# Zero viscosity and the conduction threshold of an electron shock

**Model.** Steady 1D electron flow in a hydrodynamic silicon diode model, $x$ along the flow.

- Constant mass $m$, $\gamma=5/3$, Fourier heat flux $-\kappa T'$ with constant $\kappa>0$.
- Field, scattering and energy relaxation are set to zero across the layer.
- $j=nu>0$ is constant, $\theta=k_BT/m$, $M=u_1/\sqrt{5\theta_1/3}>1$. Index 1 is upstream, 2 downstream.

Include a viscous stress with coefficient $\mu=mj\ell$, as an artificial viscosity in the solver. With $\lambda=\kappa/(k_Bj)$, momentum and energy conservation read

$$u+\frac{\theta}{u}-\ell u'=U,\qquad \frac{u^2}{2}+\frac{5\theta}{2}-\lambda\theta'-\ell uu'=E .$$

## Where $\ell=0$ enters

Momentum becomes algebraic: $\theta=u(U-u)$, a parabola with its top at $u=U/2$. Energy then gives

$$\lambda\theta'=2(u_1-u)(u-u_2),\qquad u_1+u_2=\tfrac54U .$$

- Between the end states $\theta$ rises, so a continuous path from $u_1>U/2$ cannot pass the top. It needs $u_2\ge U/2$.
- The end states give
$$\frac{U}{u_1}=1+\frac{3}{5M^2},\qquad \frac{u_2}{u_1}=\frac{M^2+3}{4M^2},$$
so the condition is $M\le\sqrt{9/5}$.
- Above it, $u$ must jump at continuous $T$, from $u$ to $U-u$. On the branch $u<U/2$ the flow runs away from $u_2$, so the jump must land on $u_2$. It starts at $u_a=U-u_2$.

## First correction, $\ell>0$

A jump in $u$ would make $\ell u'$ unbounded, while momentum conservation keeps it finite. The density jump becomes a continuous layer at every $M>\sqrt{9/5}$.

For $\ell\ll\lambda$, $\theta$ stays at $\theta_2=u_au_2$ to leading order across this layer:

$$\ell u'=\frac{(u-u_a)(u-u_2)}{u}.$$

Integrate from nine tenths to one tenth of the velocity drop:

$$w=\ell\,\frac{u_a+u_2}{u_a-u_2}\ln 9=4\ell\ln3\;\frac{5M^2+3}{5M^2-9}.$$

The jump width is thus first order in $\ell$ and diverges at the threshold.

Compare the upstream e-folding length of the heat layer, from linearising the $\ell=0$ equation at $u_1$:

$$L=\frac{2\lambda(5M^2-3)}{15(M^2-1)}.$$

The correction is small when $w\ll L$.

**Temperature inside the jump.** Eliminating $\ell u'$ from the energy equation gives, at $\theta=\theta_2$,

$$\lambda\theta'=(u-u_2)\left(U-\frac{u+u_2}{2}\right).$$

Dividing by $u'$ and integrating over the same part of the drop gives the rise

$$\Delta\theta=\frac{\ell}{\lambda}\int_{u_2+(u_a-u_2)/10}^{u_a-(u_a-u_2)/10}\frac{u\,[U-(u+u_2)/2]}{u_a-u}\,du .$$

## Size in the diode model

Take $T_1=$ 77 K, $M=$ 2, and assumed lengths $\ell=$ 0.5 nm, $\lambda=$ 100 nm.

| Quantity | Value |
|---|---|
| jump width $w$ | 4.59 nm |
| heat-layer length $L$ | 75.6 nm |
| $w/L$ | 0.0608 |
| downstream temperature $T_2$ | 160 K |
| temperature rise within $w$ | 2.15 K |

The jump width is below a tenth of the heat-layer length: a steep, nearly isothermal step inside a wider layer.

Near the threshold the separation is lost. The ratio $w/L$ is proportional to

$$\frac{5M^2+3}{5M^2-3}\cdot\frac{M^2-1}{5M^2-9},$$

and both factors fall with $M$. The formulas give $w=L$ at $M=$ 1.362, against the inviscid threshold 1.342. Between these values the predicted step is wider than $L$, so the leading-order layer is not separated from the heat layer.

The jump width $w$ climbs steeply towards the threshold, while the heat-layer length $L$ changes far less, so the two curves cross close to it. Both lengths from the formulas above are plotted against the distance $M-\sqrt{9/5}$ from the inviscid threshold, with $\ell=$ 0.5 nm and $\lambda=$ 100 nm held fixed. The case in the table lies well to the right of the crossing, where the step is much thinner than the heat layer.

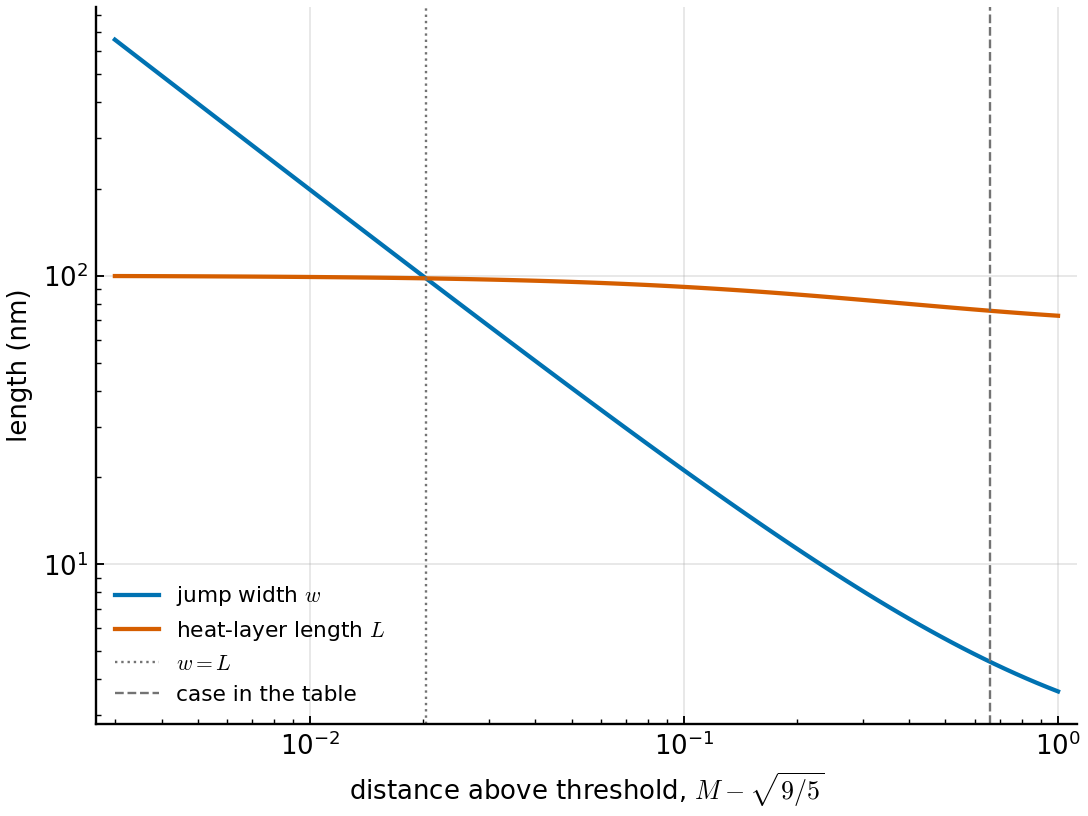

